# Paired states at half filling: how do the thermal Hall conductance, the shift and the vortex twist follow from the Majorana edge modes?

The Pfaffian, PH-Pfaffian and anti-Pfaffian states at $\nu=2+\tfrac12$ are labelled by a net number $C$ of chiral Majorana edge modes. How does one get from $C$ to the thermal Hall conductance, the shift on the sphere and the twist of a vortex, signs included? Why are there sixteen cases, and what does particle–hole conjugation do to $C$? I would also like to see what the formulas give for a wide GaAs well at $\nu=\tfrac12$, where the two integer channels are absent and the electrons may occupy two subbands.

---

## Answer

All three quantities follow from two integers: $\ell$, where a pair has relative angular momentum $-\ell\hbar$ in the convention below, and the number $M$ of fermion components that pair. The thermal Hall conductance and the twist depend on the product $C=M\ell$. The shift depends on $\ell$ alone.

### 1. Premises and conventions

**Filling and orientation.** There are $N_0$ full, inert, spin-resolved Landau levels, and a further $N$ electrons ($N$ even) at filling $\tfrac12$, so $\nu=N_0+\tfrac12$. The axes are chosen so that the lowest-level orbitals are $z^m$ times a Gaussian, with $z=x+iy$ and $m\ge0$. A confining potential raises their energy with $m$, so charge runs counterclockwise around a disc. I call this direction *downstream*. A higher level is mapped orbital by orbital onto the lowest one.

**The state.** With Gaussians omitted, the $N$ electrons have the wave function

$$\Psi=\mathcal P\Big[\prod_{i<j}(z_i-z_j)^2\;\Psi_f\Big].\tag{1}$$

The product is the Jastrow factor, and $\Psi_f$ is a state of composite fermions. The projection $\mathcal P$ onto the level commutes with rotations. It is assumed to leave a nonzero, gapped state with the topological properties of the two factors.

**The pairing.** The composite fermions have $M$ identical, uncoupled components, for example subbands. Each is in the ground state of the Bogoliubov–de Gennes (BdG) Hamiltonian

$$H(\mathbf k)=\begin{pmatrix}\xi&\Delta_{\mathbf k}\\ \Delta_{\mathbf k}^*&-\xi\end{pmatrix},\qquad \xi=\frac{\hbar^2k^2}{2m_f}-\mu,\qquad \Delta_{\mathbf k}=\Delta(k)\,e^{-i\ell\varphi},\tag{2}$$

where $\varphi$ is the polar angle of $\mathbf k$, $m_f>0$ and $\mu>0$. The amplitude $\Delta(k)$ is positive for $k>0$, goes as $k^{|\ell|}$ at small $k$, and satisfies $\Delta/\xi\to0$ at large $k$. Each component pairs with itself, so Fermi statistics requires $\Delta_{-\mathbf k}=-\Delta_{\mathbf k}$, and $\ell$ is odd. For $M=1$, the names Pfaffian, PH-Pfaffian and anti-Pfaffian denote $\ell=1$, $-1$ and $-3$.

**The edge.** Each full level contributes one downstream complex fermion. The Jastrow factor contributes one downstream boson, which carries the charge of the half-filled level and has the chiral Luttinger energy $2\pi\hbar v_c\int\rho^2\,dx$ of filling $\tfrac12$. Here $\rho$ is the excess number of electrons per length and $v_c$ the velocity. The paired fermions contribute the neutral edge modes of (2). All modes of one edge share one temperature $T$, with $k_BT$ far below the bulk gap. The edges are long enough for their spectra to be treated as continuous in the heat current, and opposite edges exchange no heat.

**The twist.** An excitation inside a disc of circumference $L$ selects a sector of states of the low-energy edge theory. Let the lowest state of that sector have downstream momentum $2\pi\hbar s/L$, measured from the lowest state of the disc without the excitation. I take as a premise the bulk–edge relation that the twist (topological spin) of the excitation is $\theta=e^{2\pi i s}$, and that it is unchanged by deformations that keep the bulk gap open.

### 2. The number of Majorana modes

Write (2) as $H=\mathbf d\cdot\boldsymbol\tau$ with Pauli matrices $\boldsymbol\tau$. The quasiparticle energy $E=|\mathbf d|=\sqrt{\xi^2+\Delta^2}$ is positive for every $\mathbf k$, so the unit vector

$$\hat{\mathbf d}=(\sin\vartheta\cos\ell\varphi,\ \sin\vartheta\sin\ell\varphi,\ \cos\vartheta),\qquad \cos\vartheta=\xi/E,$$

is defined everywhere. Define the Chern number, summed over the components, as

$$C=-\frac{M}{4\pi}\int\hat{\mathbf d}\cdot\big(\partial_{k_x}\hat{\mathbf d}\times\partial_{k_y}\hat{\mathbf d}\big)\,d^2k .$$

In polar coordinates the integrand times the area element is

$$\hat{\mathbf d}\cdot\big(\partial_k\hat{\mathbf d}\times\partial_\varphi\hat{\mathbf d}\big)\,dk\,d\varphi=-\ell\,\frac{d\cos\vartheta}{dk}\,dk\,d\varphi .$$

At $k=0$ we have $\xi=-\mu<0$ and $\Delta=0$, so $\cos\vartheta=-1$. At large $k$, $\cos\vartheta\to+1$. Therefore

$$C=\frac{M\ell}{2}\Big[\cos\vartheta\Big]_{k=0}^{k=\infty}=M\ell.\tag{3}$$

For $\mu<0$ both limits are $+1$ and $C=0$, so a region of negative $\mu$ can stand for the outside of the sample.

By the bulk–boundary correspondence, the net number of chiral edge branches is $|C|$. One explicit solution fixes their direction. Take $\ell=1$ and $\Delta_{\mathbf k}=\hbar v(k_x-ik_y)$ with $v>0$. Let $\mu(x)$ fall slowly from a positive value inside the sample ($x<0$) to a negative value outside, and keep the terms up to first order in $\mathbf k$:

$$H=-\mu(x)\,\tau_z+\hbar v\,(-i\tau_x\partial_x+k_y\tau_y).$$

The spinor

$$\chi=\begin{pmatrix}1\\ i\end{pmatrix}\exp\Big(ik_yy+\frac1{\hbar v}\int_0^x\mu(x')\,dx'\Big)$$

decays on both sides of the edge. Acting on it, $-i\hbar v\tau_x\partial_x$ gives $\mu\tau_z\chi$, which cancels the first term of $H$. Since $\tau_y\chi=\chi$, what remains is $H\chi=\hbar vk_y\chi$. The mode moves toward $+y$ on the right-hand edge, which is counterclockwise. Hence **$C$ is the number of downstream minus the number of upstream neutral branches.**

The BdG symmetry $\tau_xH^*\tau_x=-H$ makes creating the state of energy $-\varepsilon$ the same operation as destroying the state of energy $\varepsilon$. Each branch is thus a Majorana mode, whose independent excitations are its states of positive energy.

### 3. Thermal Hall conductance

A chiral branch with dispersion $\varepsilon(k)$ and occupation $n(\varepsilon)$ carries the energy current

$$\int\frac{dk}{2\pi}\,\frac1\hbar\frac{d\varepsilon}{dk}\,\varepsilon\,n(\varepsilon)=\pm\frac1h\int_0^\infty\varepsilon\,n(\varepsilon)\,d\varepsilon ,$$

with the plus sign for a downstream branch. The velocity has cancelled, and the upper limit is taken to infinity because $k_BT$ is far below the gap. Put $u=\varepsilon/k_BT$ and expand the occupations in powers of $e^{-u}$:

$$\int_0^\infty\frac{u\,du}{e^u-1}=\sum_{j\ge1}\frac1{j^2}=\frac{\pi^2}6,\qquad \int_0^\infty\frac{u\,du}{e^u+1}=\sum_{j\ge1}\frac{(-1)^{j+1}}{j^2}=\frac{\pi^2}{12}.$$

With $\kappa_0=\pi^2k_B^2/3h$, the boson carries $\tfrac12\kappa_0T^2$ and a Majorana branch carries $\tfrac14\kappa_0T^2$. A complex fermion has both particles and holes, so it carries twice the Majorana value. The downstream heat current of a whole edge is then

$$J(T)=\tfrac12\,c\,\kappa_0T^2,\qquad c=N_0+1+\frac C2 .$$

Now take a strip whose edges are at the same chemical potential and at temperatures $T_1>T_2$. Their downstream directions are opposite. The net heat current, counted positive along the downstream direction of the hot edge, is

$$I_Q=J(T_1)-J(T_2)=c\,\kappa_0T\,(T_1-T_2),\qquad T=\tfrac12(T_1+T_2).$$

The thermal Hall conductance is defined as $I_Q/(T_1-T_2)$, so

$$\boxed{\kappa_{xy}=\Big(N_0+1+\frac C2\Big)\frac{\pi^2k_B^2T}{3h}}\tag{4}$$

At $\nu=2+\tfrac12$ the bracket is $3+C/2$. This is $\tfrac72$ for the Pfaffian, $\tfrac52$ for the PH-Pfaffian and $\tfrac32$ for the anti-Pfaffian. At $\nu=\tfrac12$ the bracket is $1+C/2$.

### 4. The shift

On a sphere, let the partly filled level have $N_\phi+1$ orbitals per component. The shift $S$ within the level is defined by the condition for a uniform ground state,

$$N_\phi=2N-S .$$

In the lowest level $N_\phi$ is the number of flux quanta through the sphere. In the level with orbital index $j$ the same number of orbitals occurs at $N_\phi-2j$ flux quanta, so a shift referred to the applied flux is larger by $2j$.

**The pair amplitude in the plane.** The BCS state with $N$ particles is the Pfaffian of a pair amplitude $g$ that joins fermions of the same component. In momentum space $g$ is the ratio of the entries of the negative-energy eigenvector of (2):

$$g_{\mathbf k}=-\frac{\Delta_{\mathbf k}}{E+\xi}\propto e^{-i\ell\varphi}.$$

A Fourier transform preserves the angular harmonic. The amplitude of particles 1 and 2 therefore winds as $(z_{12}/|z_{12}|)^{-\ell}$, with $z_{12}=z_1-z_2$: a pair has relative angular momentum $-\ell\hbar$.

**The flux taken by the Jastrow factor.** Describe a point on the sphere by a unit spinor $(\alpha,\beta)$, with local coordinate $z=\beta/\alpha$. A wave function in a flux of $q$ quanta has degree $q$, meaning that it is multiplied by $e^{iq\gamma}$ when the spinor is multiplied by $e^{i\gamma}$. The lowest-level orbitals $\alpha^{N_\phi-m}\beta^m$, for instance, have degree $N_\phi$. The difference $z_j-z_i$ is replaced by

$$w_{ij}=\alpha_i\beta_j-\alpha_j\beta_i=\alpha_i\alpha_j\,(z_j-z_i).$$

This is the determinant of two spinors, so it is invariant under rotations, and it has degree 1 in each. The factor $\prod_{i<j}w_{ij}^2$ thus has degree $2(N-1)$ in each particle. Degrees add in a product, so the composite fermions see the remaining flux

$$q=N_\phi-2(N-1).$$

**The flux needed by the pairs.** Each particle occurs once in every term of the Pfaffian, so $g(1,2)$ has degree $q$ in each spinor. In a uniform state it is also invariant under rotations. The quotient $g/(w_{12}/|w_{12}|)^q$ is then an invariant function of degree zero, that is, a function of the distance between the two points. The chord distance is proportional to $|w_{12}|$, so

$$g(1,2)=\Big(\frac{w_{12}}{|w_{12}|}\Big)^{q}\,G(|w_{12}|).$$

Near the pole $\alpha=1$ this winds as $(z_{12}/|z_{12}|)^{q}$. Agreement with the planar amplitude requires $q=-\ell$. Hence $N_\phi=2(N-1)-\ell$, and with (3)

$$\boxed{S=2+\ell=2+\frac CM}\tag{5}$$

For a single component, $C$ is odd and $S=2+C$. For two components with $\ell=1$, (3) and (5) give $C=2$ and $S=3$. The number of components is needed in addition to $C$: the choices $(M,\ell)=(1,3)$ and $(3,1)$ both have $C=3$, but their shifts are 5 and 3.

### 5. The twist of a vortex

A vortex is a $2\pi$ winding of the phase of the pair field, common to all components. By the classification of two-dimensional BdG Hamiltonians (class D), two of them with equal Chern number can be deformed into each other without closing the gap, once trivial bands are allowed. By the twist premise we may therefore calculate with $|C|$ copies of the state with $\ell=\operatorname{sgn}C$.

**Boundary conditions.** Take one copy on a disc, with vorticity $p$ at the centre. The upper right entry of $H$ changes the orbital angular momentum by $(p-\ell)\hbar$, so $H$ commutes with

$$\frac{L_z}{\hbar}+\frac{\ell-p}{2}\,\tau_z .$$

The eigenvalues $m$ of this operator lie in $\mathbb Z+(\ell-p)/2$. Since $\ell$ is odd, $m$ is a half-integer without a vortex and an integer with one. The BdG symmetry reverses both $m$ and the energy, so the single edge branch passes through zero energy at $m=0$ and has wave numbers $2\pi m/L$. The Majorana field is thus antiperiodic around the edge without a vortex, and periodic with one.

**Momentum of the two sectors.** A BdG mode enters the energy and the momentum through $n_m-\tfrac12$, where $n_m$ is its occupation. For a downstream branch,

$$P=\frac{2\pi\hbar}{L}\sum_{m>0}m\,\big(n_m-\tfrac12\big).$$

The lowest state of each sector has all $n_m=0$. Define the sums with the same cutoff $e^{-\eta m}$ in both sectors, and let $\eta\to0$ in their difference. Differentiating the geometric series gives

$$\sum_{m=1,2,\dots}m\,e^{-\eta m}=\frac1{4\sinh^2(\eta/2)},\qquad \sum_{m=\frac12,\frac32,\dots}m\,e^{-\eta m}=\frac{\cosh(\eta/2)}{4\sinh^2(\eta/2)}.$$

The momentum with a vortex minus that without, in units of $2\pi\hbar/L$, is half the second sum minus half the first:

$$\frac{\cosh(\eta/2)-1}{8\sinh^2(\eta/2)}=\frac1{16\cosh^2(\eta/4)}\ \longrightarrow\ \frac1{16}.$$

An upstream branch has the opposite momentum and gives $-\tfrac1{16}$. The copies add, so $s=C/16$, and the neutral part of the vortex has the twist

$$\boxed{\theta_\sigma=e^{i\pi C/8}}\tag{6}$$

Adding a neutral fermion in the periodic sector changes $s$ by an integer and leaves (6) unchanged.

**Why sixteen.** The twist (6) has period 16 in $C$ and takes sixteen distinct values. All are reached, for example with $\ell=1$ and $M=1,\dots,16$. By Kitaev's classification of gapped fermions coupled to $\pi$ fluxes, $C$ modulo 16 also fixes the fusion and braiding rules of the neutral sector. This is the sixteenfold way. States with $C$ and $C+16$ share these rules, but by (4) their thermal Hall conductances differ by $8\kappa_0T$.

**Odd and even $C$.** In the periodic sector each copy has a zero mode at $m=0$. Two Majorana zero modes can be coupled and moved to energies $\pm\varepsilon$, so one survives if $C$ is odd and none is protected if $C$ is even. The total number of Majorana modes is even, so for odd $C$ the edge zero mode has a partner in the vortex core. A set of $2V$ well-separated vortices then supplies $V$ ordinary fermion modes of zero energy, or $2^{V-1}$ degenerate states at fixed fermion parity. Odd $C$ gives the eight non-Abelian cases.

**The charged quasiparticle.** The pair field couples to flux twice as strongly as one fermion, so one extra flux quantum produces two vortices. By $N_\phi=2N-S$, that flux quantum amounts to a deficit of half an electron. Each vortex therefore carries a charge of magnitude $e/4$, and the edge receives an excess number $Q=\pm\tfrac14$.

A uniform density $\rho=Q/L$ costs the energy $2\pi\hbar v_cQ^2/L$. The momentum of a chiral mode is its energy divided by its velocity, so the boson adds $Q^2=\tfrac1{16}$ to $s$. The whole quasiparticle has the twist

$$\theta_{e/4}=e^{i\pi(1+C)/8}.\tag{7}$$

### 6. Particle–hole conjugation

Take $M=1$ and no mixing with other Landau levels. Particle–hole conjugation is the antiunitary map that exchanges full and empty orbitals of the half-filled level. The conjugate state, marked by a prime, is a full level containing holes in the original state.

Its edge consists of the edge of the full level, which contributes 1 to $c$, and the edge of the hole liquid. Holes have the opposite charge, so all their modes run the opposite way. The contribution $1+C/2$ of the half-filled level therefore becomes

$$1+\frac{C'}2=1-\Big(1+\frac C2\Big),$$

which gives

$$\boxed{C'=-2-C}\tag{8}$$

Counting orbitals gives the same map independently. The conjugate state has $N'=N_\phi+1-N$ electrons. Inserting $N=N_\phi+1-N'$ into $N_\phi=2N-S$ gives $N_\phi=2N'-(2-S)$, so $S'=2-S$. With $S=2+C$ this is again (8).

Under (8), $1+C$ changes sign, so the twist (7) goes into its complex conjugate, as an antiunitary map requires. The Pfaffian ($C=1$) and the anti-Pfaffian ($C=-3$) are exchanged. The equation $C'=C$ has the single solution $C=-1$, the PH-Pfaffian, with $S=1$ and $\theta_{e/4}=1$.

### 7. A wide GaAs well at $\nu=\tfrac12$

Model the well as an electron sheet with $N_0=0$, in which one or two subbands take part in the pairing ($M=1$ or 2). Take the density $n_e$ = 1.5 × 10¹¹ cm⁻² and edge temperatures $T_1$ = 0.025 K and $T_2$ = 0.015 K.

Half filling requires $B=2hn_e/e$ = 12.4 T, where the magnetic length is $l_B=\sqrt{\hbar/eB}$ = 7.28 nm. The compiled static dielectric constant of GaAs is $\epsilon_r$ = 12.87 (300 K; Rakita 2019), and I assume that it holds at the temperatures of the model. The Coulomb energy is then $E_C=e^2/(4\pi\epsilon_0\epsilon_rl_B)$ = 15.4 meV. For the bulk gap I assume the model value $E_g$ = 0.005 $E_C$, so that $E_g/k_B$ = 0.891 K.

On the hot edge $u_g=E_g/k_BT_1$ = 35.7. For $u\ge\ln2$ the Bose occupation is at most $2e^{-u}$ and the Fermi occupation is below $e^{-u}$. The part of either integral in section 3 that lies above the gap is therefore at most the fraction

$$\frac{12}{\pi^2}\int_{u_g}^\infty u\,e^{-u}\,du=\frac{12}{\pi^2}\,(u_g+1)\,e^{-u_g}$$

of the whole. This bound equals 1.5 × 10⁻¹⁴, which justifies the infinite upper limit in the model.

At the mean temperature $T$ = 0.020 K, the unit of conductance is $\kappa_0T$ = 1.89 × 10⁻¹⁴ W/K. Equations (3) to (7) give the following values for four assumed pairings of the model well.

| | Pfaffian | PH-Pfaffian | anti-Pfaffian | two subbands |
|---|---|---|---|---|
| $(M,\ell)$ | $(1,1)$ | $(1,-1)$ | $(1,-3)$ | $(2,1)$ |
| $C$ | $1$ | $-1$ | $-3$ | $2$ |
| $S$ | $3$ | $1$ | $-1$ | $3$ |
| $\theta_\sigma$ | $e^{i\pi/8}$ | $e^{-i\pi/8}$ | $e^{-3i\pi/8}$ | $e^{i\pi/4}$ |
| $\theta_{e/4}$ | $e^{i\pi/4}$ | $1$ | $e^{-i\pi/4}$ | $e^{3i\pi/8}$ |
| $\kappa_{xy}/\kappa_0T$ | $3/2$ | $1/2$ | $-1/2$ | $2$ |
| $\kappa_{xy}$ (W/K) | 2.84 × 10⁻¹⁴ | 9.46 × 10⁻¹⁵ | −9.46 × 10⁻¹⁵ | 3.79 × 10⁻¹⁴ |
| $I_Q$ (W) | 2.84 × 10⁻¹⁶ | 9.46 × 10⁻¹⁷ | −9.46 × 10⁻¹⁷ | 3.79 × 10⁻¹⁶ |

Without the two integer channels, the PH-Pfaffian and the anti-Pfaffian carry heat currents of equal magnitude and opposite sign: the net heat of an anti-Pfaffian edge runs upstream. The non-Abelian Pfaffian and the Abelian two-subband state have the same shift, 3. They differ by one Majorana mode, which in this model well changes $\kappa_{xy}$ by $\tfrac12\kappa_0T$ = 9.46 × 10⁻¹⁵ W/K and the heat current by 9.46 × 10⁻¹⁷ W.

How far apart do the four pairings move as the hot edge is warmed? The plot shows $I_Q=\tfrac12(1+C/2)\,\kappa_0(T_1^2-T_2^2)$ against $T_1/T_2$ for the model well, with $N_0=0$ and the cold edge held at $T_2$ = 0.015 K. The curves spread in proportion to $T_1^2-T_2^2$ while their ratios stay fixed, and the anti-Pfaffian, the only one with a negative current, is the mirror image of the PH-Pfaffian.

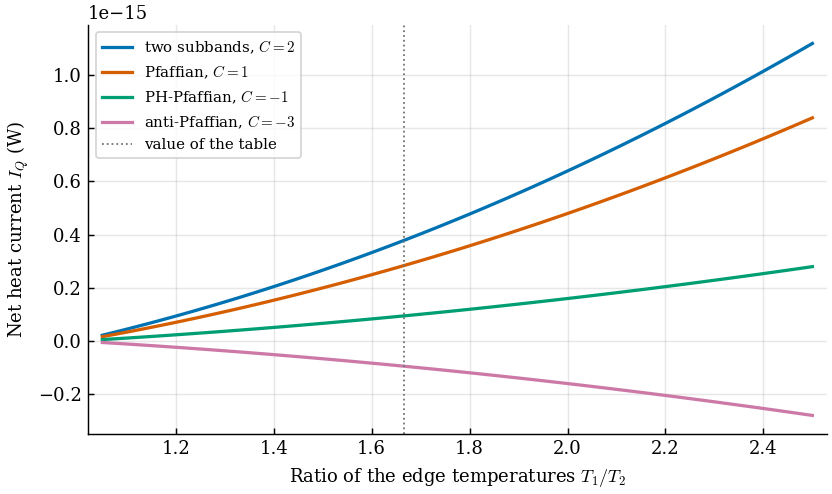

